Dear colleague,

A sheet of GaN particles suspended above your wafer takes up gallium that is on its way to the growing layer. In the model below it multiplies the growth rate by a factor that depends on the sheet's height and on one dimensionless measure of its strength.

THE PROBLEM

Let z be the height above the wafer. A stagnant gas layer fills 0 < z < d, at uniform pressure and temperature T. Gallium crosses it as a single dilute species, which I take to be atoms of mass m, by diffusion with a constant coefficient D. The concentration C(z) counts these atoms per unit volume. The gas stream above the layer holds C(d) = C₀, and the wafer is a perfect absorber, so that C(0) = 0. The state is steady and laterally uniform. Nitrogen is supplied in excess and the film grows at a fixed density, so the growth rate G is proportional to the gallium flux into the wafer.

At height h, with 0 < h < d, lies a sheet of spherical particles of radius r, with Nₛ particles per unit wafer area. A gallium atom that strikes a particle sticks with probability α and is not released again. The particles do not reach the wafer, and they are removed and replaced in such a way that Nₛ, r and h stay constant. They leave D unchanged, and the gas contains no other sink for gallium. Treat the sheet as having zero thickness until part (f).

The given data are:

Temperature: T = 1000 K
Mass of a gallium atom: m = 69.72 amu
Growth rate without particles, a made-up reading: G₀ = 0.6 nm/s

The following are assumed, round parameters of a model system, so the numerical results belong to this model and are not properties of GaN or of a particular reactor:

Thickness of the diffusion layer: d = 0.5 cm
Diffusion coefficient: D = 5 cm²/s
Concentration at the top of the layer: C₀ = 2.5 × 10¹⁴ cm⁻³
Height of the sheet: h = 0.35 cm
Particle radius: r = 50 nm
Particles per unit area: Nₛ = 2.0 × 10⁷ cm⁻²
Sticking probability: α = 0.5

(a) Find the coefficient S for which the sheet captures S C(h) atoms per unit area and time.

(b) Derive the ratio η = G/G₀ and find the growth rate.

(c) Compare the gallium captured by the sheet with the gallium lost by the wafer.

(d) At fixed S, find the height at which the loss is greatest, and that loss.

(e) In a second run, with Nₛ and h unknown and all other data unchanged, you obtain the made-up reading G₁ = 0.36 nm/s. What is the smallest Nₛ that can explain it? If Nₛ turns out to have the value listed above, where is the sheet?

(f) Spread the particles of the first run uniformly through a slab of assumed thickness w = 0.05 cm centred on h. How much does η change?

THE SOLUTION

(a) The strength of the sheet

I take the capture to be free-molecular: the particles are small compared with the mean free path, they do not shadow one another, and the atoms arrive at each of them with a Maxwell distribution at the local concentration C. With k_B the Boltzmann constant, the velocity component u directed towards a surface element has the distribution

f(u) = √(m/(2πk_BT)) exp(−mu²/(2k_BT)).

The number of impacts per unit area and time is C times the integral of u f(u) over positive u. This gives

C √(k_BT/(2πm)) = C v̄/4, where v̄ = √(8k_BT/(πm))

is the mean speed. A sphere has the area 4πr² and retains the fraction α of the impacts, so it captures kₚC atoms per unit time, with

kₚ = α · 4πr² · v̄/4 = απr²v̄.

Multiplying by the number of particles per unit area, we obtain

S = Nₛkₚ = αNₛπr²v̄.  (1)

The product Nₛπr² is a pure number, so S is a velocity. With your data,

v̄ = 5.51 × 10⁴ cm/s,
πr² = 7.85 × 10⁻¹¹ cm²,
kₚ = 0.5 × 7.85 × 10⁻¹¹ cm² × 5.51 × 10⁴ cm/s = 2.16 × 10⁻⁶ cm³/s,
S = 2.0 × 10⁷ cm⁻² × 2.16 × 10⁻⁶ cm³/s = 43.3 cm/s.

To compare the data with the premises, I define the mean free path by ℓ = 3D/v̄, which gives ℓ = 2720 nm. Then r/ℓ = 0.018, and the fraction of the wafer area covered by the projected particles is Nₛπr² = 0.0016. Both are small compared with 1, as free-molecular capture without shadowing requires. The ratio ℓ/d = 5.4 × 10⁻⁴ is small as well, as the description of the layer by diffusion requires.

(b) The growth rate

I count fluxes as positive downwards, so Fick's law reads J = D dC/dz. Without particles the steady flux is the same at every height, the profile is the straight line C = C₀z/d, and the wafer receives

J₀ = DC₀/d = 5 cm²/s × 2.5 × 10¹⁴ cm⁻³ / 0.5 cm = 2.50 × 10¹⁵ cm⁻² s⁻¹.

With the sheet present, conservation of gallium gives

D d²C/dz² = S C δ(z − h),  (2)

where δ is the Dirac delta function. On either side of the sheet the right-hand side vanishes, so the profile consists of two straight pieces that meet at a value Cₕ = C(h). The flux into the wafer and the flux entering at the top are

J_w = DCₕ/h and J_top = D(C₀ − Cₕ)/(d − h).

Integrating (2) across the sheet shows that these two differ by the capture rate P = SCₕ:

D(C₀ − Cₕ)/(d − h) = DCₕ/h + SCₕ.  (3)

Multiply (3) by h(d − h)/D and collect the terms in Cₕ. The result is

C₀h = Cₕ [d + S h(d − h)/D],

and therefore

Cₕ = (C₀h/d) / [1 + S h(d − h)/(Dd)].

The numerator is the concentration that the height h would have without particles. Since J_w = DCₕ/h and G is proportional to J_w, the growth rate is multiplied by

η = G/G₀ = J_w/J₀ = 1/[1 + S h(d − h)/(Dd)].  (4)

The fractional loss is 1 − η. Equation (4) does not contain C₀, because (2) is linear in C: at fixed S, a change of the gallium supply scales G and G₀ by the same factor.

It shortens the remaining steps to introduce the relative height x = h/d, the strength K = Sd/D, and their combination B = Kx(1 − x), so that η = 1/(1 + B). The strength compares the capture velocity S with the diffusion velocity D/d = 10 cm/s. For your data,

x = 0.35 cm / 0.5 cm = 0.70,
K = 43.3 cm/s × 0.5 cm / (5 cm²/s) = 4.33,
B = 0.909,
η = 0.524.

The growth rate falls from 0.6 nm/s to

G = ηG₀ = 0.314 nm/s,

a loss of 47.6 %. The concentration at the height of the sheet falls from 1.75 × 10¹⁴ cm⁻³ to Cₕ = ηxC₀ = 9.17 × 10¹³ cm⁻³.

(c) Where the gallium goes

With Cₕ = ηxC₀ and SC₀ = KJ₀, the three rates per unit area are

J_w = ηJ₀ = 1.31 × 10¹⁵ cm⁻² s⁻¹,
P = KxηJ₀ = 3.97 × 10¹⁵ cm⁻² s⁻¹,
J_top = (1 + Kx)ηJ₀ = 5.28 × 10¹⁵ cm⁻² s⁻¹.

Because 1 − η = Bη, the wafer's deficit is J₀ − J_w = Kx(1 − x)ηJ₀. Comparing this with P, and using J_top = J_w + P, we find

J₀ − J_w = (1 − x)P and J_top − J₀ = xP.  (5)

Of the gallium that the sheet captures, the fraction 1 − x is taken from the wafer's share. The fraction x is extra gallium drawn from the stream, because the sheet lowers Cₕ and steepens the gradient above it while C₀ is held fixed.

Here the wafer loses 1.19 × 10¹⁵ cm⁻² s⁻¹ and the stream supplies an extra 2.78 × 10¹⁵ cm⁻² s⁻¹. The sheet captures 1.59 times the flux that the wafer would receive without particles. Its share of the gallium entering the layer is

P/J_top = Kx/(1 + Kx) = 75.2 %,

which is larger than the growth loss of 47.6 %. If you infer the gallium carried off by the particles from the missing growth, you must therefore divide the wafer's deficit by 1 − x.

(d) The most harmful height

At fixed S, D and d the strength K is fixed, and the loss 1 − η = B/(1 + B) increases with B. Completing the square gives

B = Kx(1 − x) = K [1/4 − (x − 1/2)²].  (6)

Thus B, and with it the loss, is greatest at x = 1/2, that is at h = d/2. There

η_min = 1/(1 + K/4) = 1/[1 + Sd/(4D)].

For your sheet the most harmful height is 0.25 cm. At that height η_min = 0.480, the growth rate is 0.288 nm/s, and the loss is 52.0 %.

Equation (6) is unchanged when x is replaced by 1 − x, so sheets of equal strength at h and at d − h cause the same loss. For the present K:

h/d = 1/10 or 9/10: η = 0.720
h/d = 1/5 or 4/5: η = 0.591
h/d = 3/10 or 7/10: η = 0.524
h/d = 1/2: η = 0.480

The loss vanishes at both ends of the layer, for different reasons. As x tends to 0, the sheet sits where the wafer has already emptied the gas, and P = KxηJ₀ tends to zero. As x tends to 1, the capture rate tends to KJ₀, but by (5) the stream replaces all of it.

(e) Reading the formula backwards

Your second reading fixes B through (4):

B₁ = G₀/G₁ − 1 = (0.6 nm/s)/(0.36 nm/s) − 1 = 0.667.

By (6), B cannot exceed K/4 at any height, so the strength must satisfy K ≥ 4B₁. With K = Nₛkₚd/D this becomes

Nₛ ≥ 4B₁D/(kₚd).  (7)

Inserting the numbers, the least possible number of particles per unit area is

4 × 0.667 × 5 cm²/s / (2.16 × 10⁻⁶ cm³/s × 0.5 cm) = 1.23 × 10⁷ cm⁻².

A sheet with this number explains the reading if it lies at h = d/2, and a sheet at any other height needs more particles.

If Nₛ = 2.0 × 10⁷ cm⁻² as in the first run, then K = 4.33 is known, and Kx(1 − x) = B₁ is a quadratic equation for x. Its roots are

x = [1 ± √(1 − 4B₁/K)]/2,

which place the sheet at h = 0.0951 cm or at h = 0.405 cm. The growth rate cannot distinguish these two positions. The capture rate can, since P = KxηJ₀ is proportional to x at equal K and η: the upper sheet collects 4.26 times as much gallium as the lower one.

A minimum at mid-height, deeper for more particles, marks each curve of η against x = h/d, drawn from (4) for three values of Nₛ with kₚ, D and d fixed. The curve for Nₛ = 2.0 × 10⁷ cm⁻² crosses the level of your second reading, G₁/G₀ = 0.60, at the two mirror positions x = 0.19 and x = 0.81. The curve for the least number, 1.23 × 10⁷ cm⁻², just touches that level at x = 1/2, and with half as many particles it stays above that level at every height.

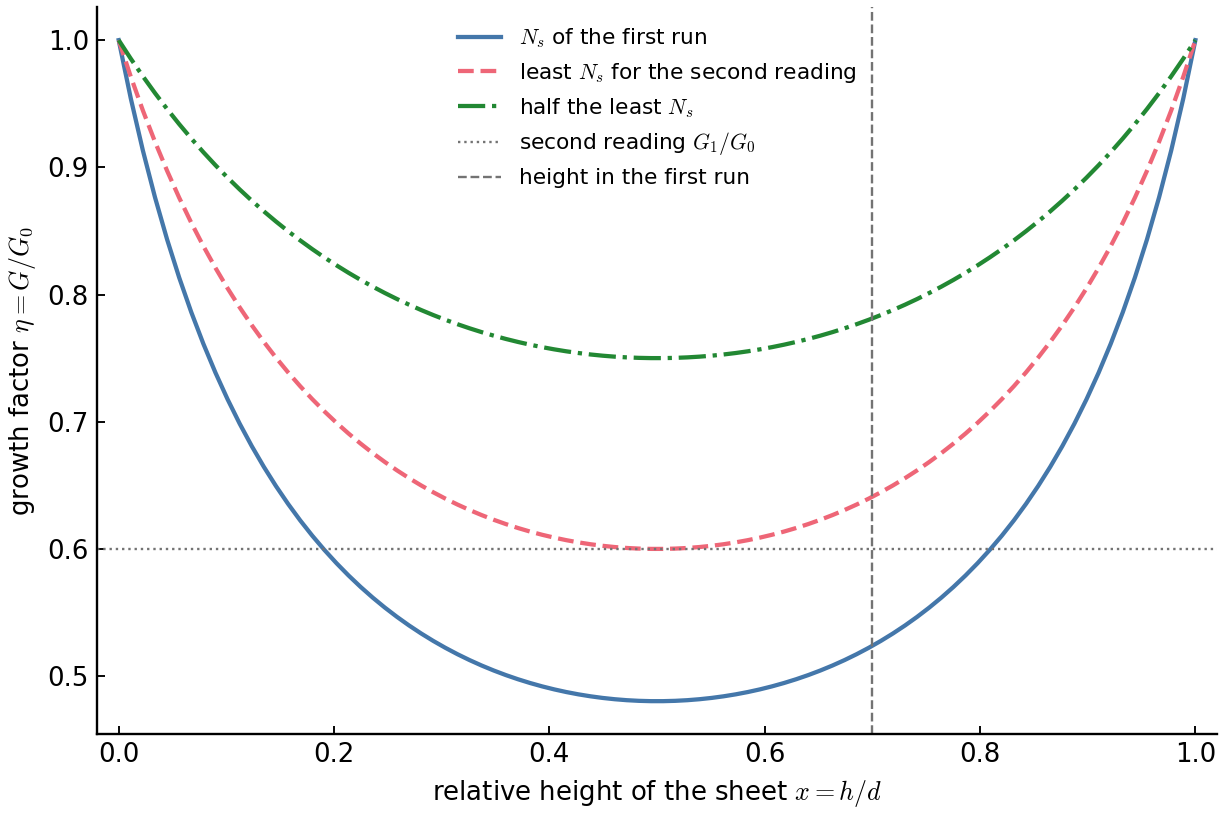

(f) A sheet of finite thickness

Let the particles fill a slab of thickness w, with clear gaps a = h − w/2 below it and b = d − h − w/2 above it. For your data a = 0.325 cm and b = 0.125 cm. The ratio ℓ/w = 0.0054 is small, so I keep the diffusion description inside the slab. The number of particles per unit volume there is Nₛ/w, and (2) is replaced by

d²C/dz² = κ²C, with κ² = S/(Dw).

Below the slab C = (J_w/D)z. Both C and its slope are continuous at z = a, so inside the slab

C = (J_w/D) [a cosh κ(z − a) + (1/κ) sinh κ(z − a)].

Write q = κw = √(Sw/D). At the top of the slab the concentration is (J_w/D)[a cosh q + (1/κ) sinh q], and the slope is (J_w/D)[aκ sinh q + cosh q]. Continuing in a straight line through the upper gap must bring us to C₀:

C₀ = (J_w/D) [(a + b) cosh q + (1/κ + abκ) sinh q].

Dividing by J_w d/D and using J₀ = DC₀/d gives the growth factor η_w of the slab:

1/η_w = [(a + b) cosh q + (1/κ + abκ) sinh q]/d.  (8)

To connect this with (4), expand in w at fixed S. We have a + b = d − w and ab = h(d − h) − wd/2 + w²/4. To first order in w, cosh q = 1 + Sw/(2D), (1/κ) sinh q = w, and κ sinh q = (S/D)[1 + Sw/(6D)]. In the bracket of (8) the terms −w and +w cancel, and so do the terms +Sdw/(2D) and −Sdw/(2D). What remains is

1/η_w = 1 + B [1 + Sw/(6D)] + O(w²).  (9)

Equation (4) is recovered as w tends to zero, and the leading relative correction to B is Sw/(6D). For your slab,

Sw/D = 43.3 cm/s × 0.05 cm / (5 cm²/s) = 0.433,
q = 0.658,
κ = 13.2 cm⁻¹.

The first-order form (9) gives η_w ≈ 0.506, and the full expression (8) gives η_w = 0.509, against η = 0.524 for the sheet of zero thickness. Spreading the particles through the slab thus lowers your growth rate by a further 2.8 % of its thin-sheet value, from 0.314 nm/s to 0.305 nm/s.